STATISTICS OF A SINGLE BRANCHING CHAIN

Student: A rate equation already gives me the mean number of radicals. Why should I follow one radical by itself?

Lecturer: Because one radical may die before it branches, and a mean does not tell you how probable that is. Let us state the premises first.

(a) A carrier branches with first-order rate f or is lost with first-order rate g. Both are positive and constant in time, so the reactants are not depleted.
(b) Carriers act independently. In particular, they do not react with each other.
(c) A branching replaces one carrier by m carriers of the same kind. We do m = 2 first, and then m = 3 for the H, O, OH cycle.

Student: You have rates, but you will want probabilities.

Lecturer: The probability that neither event has happened by time t is exp(−(f+g)t). The probability that branching comes first, between t and t + dt, is f exp(−(f+g)t) dt. Integrate over all t from 0 to ∞:

p = f/(f+g), q = 1 − p = g/(f+g), q/p = g/f.

So 0 < p < 1. The waiting times no longer matter: the family tree of a chain is built by independent choices, "branch" with probability p and "die" with probability q.

1. WHEN DOES A CHAIN DIE OUT?

Student: What exactly do you mean by extinct?

Lecturer: That the family tree is finite. Call the first carrier generation 0, its direct products generation 1, and so on. Let η_k be the probability that generation k is empty. Generation 0 holds one carrier, so η_0 = 0.

For generation k+1 to be empty, either the first carrier dies, or it branches and each of its m products has no descendants k generations later. The products are independent, so their probabilities multiply:

η_(k+1) = q + p (η_k)^m.

Student: And you let k go to infinity. But the limiting equation has several roots. Which one do you pick, and by what right?

Lecturer: An empty generation stays empty, so η_k does not decrease with k. It is bounded by 1, so it has a limit η. By continuity,

η = q + p η^m. (1)

Now let r be any non-negative root of (1). We have η_0 = 0 ≤ r. If η_k ≤ r, then η_(k+1) = q + p(η_k)^m ≤ q + p r^m = r. By induction every η_k lies at or below r, and so does the limit. Hence η is the smallest non-negative root.

Student: Then show me m = 2.

Lecturer: Bring everything to one side and use q = 1 − p:

pη² − η + q = (η − 1)(pη − q) = 0.

The roots are 1 and q/p = g/f. The smaller one is

η = min(1, g/f) for m = 2. (2)

For f ≤ g the chain dies with probability 1. For f > g it dies with probability g/f.

2. HOW MANY BRANCHINGS DOES IT MAKE?

Student: Dying with probability 1 could still mean a very long chain. How long is it?

Lecturer: Let N be the total number of branchings in the family, and P(n) the probability that N = n for finite n. Define

G(s) = Σ P(n) sⁿ, summed over n = 0, 1, 2, …, with 0 ≤ s ≤ 1.

A finite number of branchings means a finite tree, so G(1) = η. For s < 1 an infinite family contributes nothing, since sᴺ → 0 as N → ∞. So G(s) is the mean of sᴺ over all chains.

Look at the first event. If the carrier dies, N = 0, which contributes q. If it branches, N is 1 plus the sum of m independent numbers with the same distribution as N. The mean of a product of independent factors is the product of their means, so

G(s) = q + p s G(s)^m. (3)

Student: For m = 2 I can solve the quadratic. For m = 3 I would rather not solve a cubic and expand it.

Lecturer: You need not. Put w = G − q. Then (3) reads

w = s φ(w), φ(w) = p(q + w)^m.

At s = 0 we have G = P(0) = q, so w(0) = 0. Also φ(0) = p q^m is not zero. These are the conditions of the Lagrange inversion theorem, which says that for n ≥ 1

coefficient of sⁿ in w = (1/n) × coefficient of w^(n−1) in φ(w)ⁿ.

Here φ(w)ⁿ = pⁿ(q + w)^(mn). Write binom(a, b) for the binomial coefficient. The binomial theorem gives

P(n) = (1/n) binom(mn, n−1) pⁿ q^(mn−n+1).

Next, binom(mn, n−1) = binom(mn, n) × n/(mn − n + 1). Therefore

P(n) = binom(mn, n)/((m−1)n + 1) × pⁿ q^((m−1)n+1). (4)

At n = 0 this gives q, as it must, so (4) holds for all n ≥ 0.

Student: Can I see the power of q without the theorem?

Lecturer: Yes. You start with one carrier, each branching adds m − 1, and each death removes one. To end with none after n branchings you need (m−1)n + 1 deaths. Each tree with n branchings therefore has probability pⁿ q^((m−1)n+1), and the prefactor in (4) counts the trees.

For m = 2 the prefactor is the Catalan number:

P(n) = C(n) pⁿ q^(n+1), C(n) = binom(2n, n)/(n + 1). (5)

3. THE TAIL AND THE MEAN FOR m = 2

Student: Factorials do not tell me how fast this falls off.

Lecturer: Use Stirling's formula, n! ~ √(2πn) (n/e)ⁿ, where "~" means that the ratio of the two sides tends to 1 as n → ∞. Then

binom(2n, n) = (2n)!/(n!)² ~ √(4πn) 4ⁿ/(2πn) = 4ⁿ/√(πn).

Since n + 1 ~ n, equation (5) becomes

P(n) ~ (q/√π) n^(−3/2) (4pq)ⁿ. (6)

Moreover 4pq = (p+q)² − (p−q)² = 1 − (p−q)². This is below 1 unless p = q. At p = q the geometric factor is 1 and the power law n^(−3/2) remains.

Student: And the mean number of branchings?

Lecturer: Differentiate (3) with respect to s, for general m:

G′ = pG^m + m p s G^(m−1) G′. (7)

Take m = 2 and p < 1/2. The geometric factor in (6) makes Σ n P(n) converge, so we may let s → 1, where G = η = 1. The mean M = G′(1) then satisfies M = p + 2pM, and

M = p/(1 − 2p) = p/(q − p) = f/(g − f) for f < g. (8)

At p = 1/2 the terms nP(n) fall as n^(−1/2), so their sum diverges and the mean is infinite, although the chain dies with probability 1.

4. TRIPLE BRANCHING: THE H, O, OH CYCLE

Student: Now the hydrogen–oxygen case. The branching step is H + O₂ → OH + O. One carrier in, two carriers out. Why is that not m = 2?

Lecturer: Because the two products are not of the same kind as the reactant, so premise (c) does not hold for that step alone. Follow them until they have become H again:

R1: H + O₂ → OH + O
R2: O + H₂ → OH + H
R3: OH + H₂ → H₂O + H

Add R1, R2 and two times R3. The O and OH cancel, and what remains is

H + O₂ + 3 H₂ → 3 H + 2 H₂O.

One H has become three.

Student: You are assuming that O and OH survive long enough to react.

Lecturer: Yes, and that is a premise of the model: every O goes through R2 and every OH goes through R3. Loss acts on H, with rate g. The rate f is now the first-order rate of R1 for one H atom. Reverse reactions are left out. As a convention, N counts the R1 events. R2 also raises the number of carriers, but we do not count it separately.

Student: Then do it with three species, without assuming the answer.

Lecturer: Let G, G_O and G_OH be the generating functions for the number of R1 events that follow from one H, one O and one OH. R3 turns OH into one H without any R1 event:

G_OH = G.

R2 turns O into an OH and an H, which are independent:

G_O = G_OH G = G².

An H dies with probability q, or it undergoes R1 with probability p. The latter counts one event and leaves an O and an OH:

G = q + p s G_O G_OH = q + p s G³. (9)

This is (3) with m = 3. At s = 1 it is the modified fixed-point equation

η = q + p η³.

Student: A cubic has three roots. Do you still take the smallest non-negative one?

Lecturer: Yes, the proof in section 1 covers every m. One root is 1, so we can factor:

pη³ − η + q = (η − 1)(pη² + pη − q) = 0.

To check, multiply out: the η² terms cancel, and the η terms give −(p+q)η = −η.

The roots of the quadratic factor have the product −q/p, which is negative, so exactly one of them is positive. Dividing by p and using q/p = g/f, we solve η² + η − g/f = 0:

r = ½ [−1 + √(1 + 4g/f)].

This is below 1 when √(1 + 4g/f) < 3, that is, when g < 2f. So

η = min(1, ½ [−1 + √(1 + 4g/f)]) for m = 3. (10)

The threshold has moved from f = g to f = g/2, or from p = 1/2 to p = 1/3.

Both curves leave η = 1 with a kink, at f = g/2 for m = 3 and at f = g for m = 2. They show the extinction probability of a chain started by one carrier, from (2) and (10), as a function of f/g. Between the two kinks only the chain with m = 3 has a chance to survive.

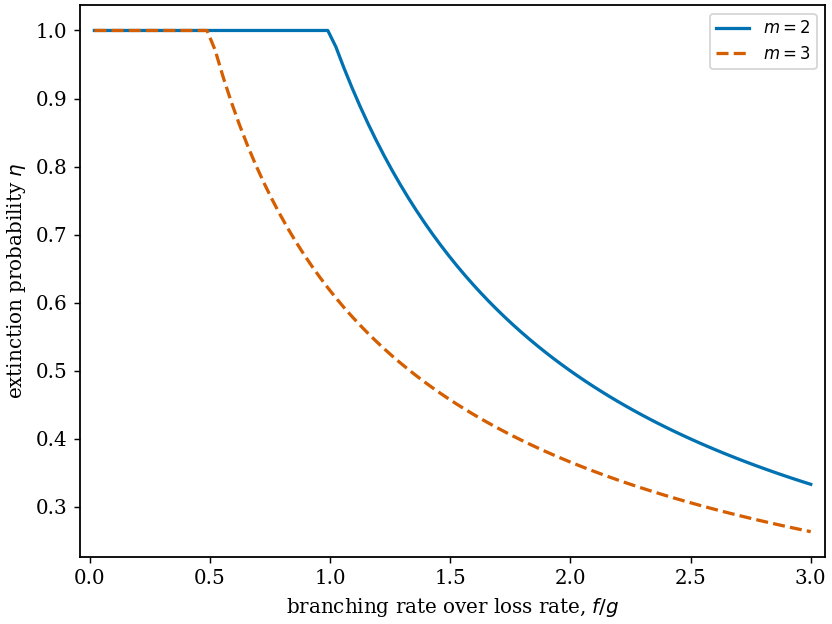

Student: What happens to the Catalan numbers?

Lecturer: Put m = 3 in (4):

P(n) = binom(3n, n)/(2n + 1) × pⁿ q^(2n+1). (11)

The prefactors for n = 0, 1, 2, 3 are 1, 1, 3, 12. For the tail, Stirling's formula gives

binom(3n, n) = (3n)!/(n! (2n)!) ~ √(3/(4πn)) (27/4)ⁿ.

With 2n + 1 ~ 2n this becomes

P(n) ~ q √(3/(16π)) n^(−3/2) (27pq²/4)ⁿ. (12)

Student: Is the bracket below 1, as it was for 4pq?

Lecturer: Apply the inequality of arithmetic and geometric means to the three numbers 2p, q and q. Their sum is 2, so their product obeys 2pq² ≤ (2/3)³ = 8/27. Hence 27pq²/4 ≤ 1, with equality when 2p = q, which is p = 1/3. The power n^(−3/2) is the same as for m = 2, and the base of the geometric factor is different.

Student: And the mean?

Lecturer: For p < 1/3 we have η = 1, and (12) makes Σ n P(n) converge. Equation (7) at s = 1 gives M = p + 3pM, so

M = p/(1 − 3p) = p/(q − 2p) = f/(g − 2f) for 2f < g. (13)

5. ABOVE THE THRESHOLD

Student: Here is my objection. Each R1 event, once R2 and R3 have followed, adds two H atoms, and each loss removes one. If R2 and R3 take no time, the mean number h of H atoms obeys dh/dt = (2f − g)h. For 2f > g that grows exponentially. How can you tell me that some chains die?

Lecturer: Both statements hold. The quantity h is an average over all chains, including those that have died. Its growth is carried by the fraction 1 − η of chains that survive. Your equation gives the same threshold, 2f = g, but it does not contain η.

Student: Then how long are the chains that do die, above the threshold?

Lecturer: Divide G′(1) by the probability η of being finite, and call the result μ. For p ≠ 1/3 the base in (12) is below 1, so G′(1) is finite. Equation (7) with m = 3, s = 1 and G = η, divided by η, reads μ = pη² + 3pη²μ. Thus

μ = pη²/(1 − 3pη²). (14)

The denominator is positive, because μ(1 − 3pη²) = pη² > 0 and μ is finite and not negative.

Student: And if I start with several H atoms instead of one?

Lecturer: By premise (b) their families are independent. With j atoms at the start, all families die out with probability η^j.

6. A NUMERICAL ILLUSTRATION

Student: Put numbers in. I want a case where two and three make a difference.

Lecturer: Take a model gas space upstream of the wafers in a silicon oxidation furnace, fed with H₂ and O₂. H atoms are lost by capture at the wall. We assume f = 800 s⁻¹ for R1 and g = 1000 s⁻¹ for the loss. The results belong to this model.

The choice at each H atom is

p = 0.444, q = 0.556.

Here f < g, so binary branching at these rates would die out with probability 1, by (2). But f exceeds g/2 = 500 s⁻¹, so the triple cycle is above its threshold. Equation (10) gives

η = ½ [−1 + √(1 + 4 × 1.25)] = 0.725.

A chain started by one H atom therefore survives with probability 1 − η = 0.275.

Student: How is the extinction probability shared among short and long chains?

Lecturer: From (11):

P(0) = q = 0.556
P(1) = pq³ = 0.0762
P(2) = 3p²q⁵ = 0.0314
P(3) = 12p³q⁷ = 0.0172

Finite chains with more than three branchings have the remaining probability, η − P(0) − P(1) − P(2) − P(3) = 0.0444. The base of the geometric factor in (12) is 27pq²/4 = 0.926. By (14), the chains that die make on average μ = 0.779 branchings.

Student: So a single atom more often fails than succeeds. What about 10 atoms?

Lecturer: All 10 families die out with probability η^j = 0.0400. At least one survives with probability 0.960.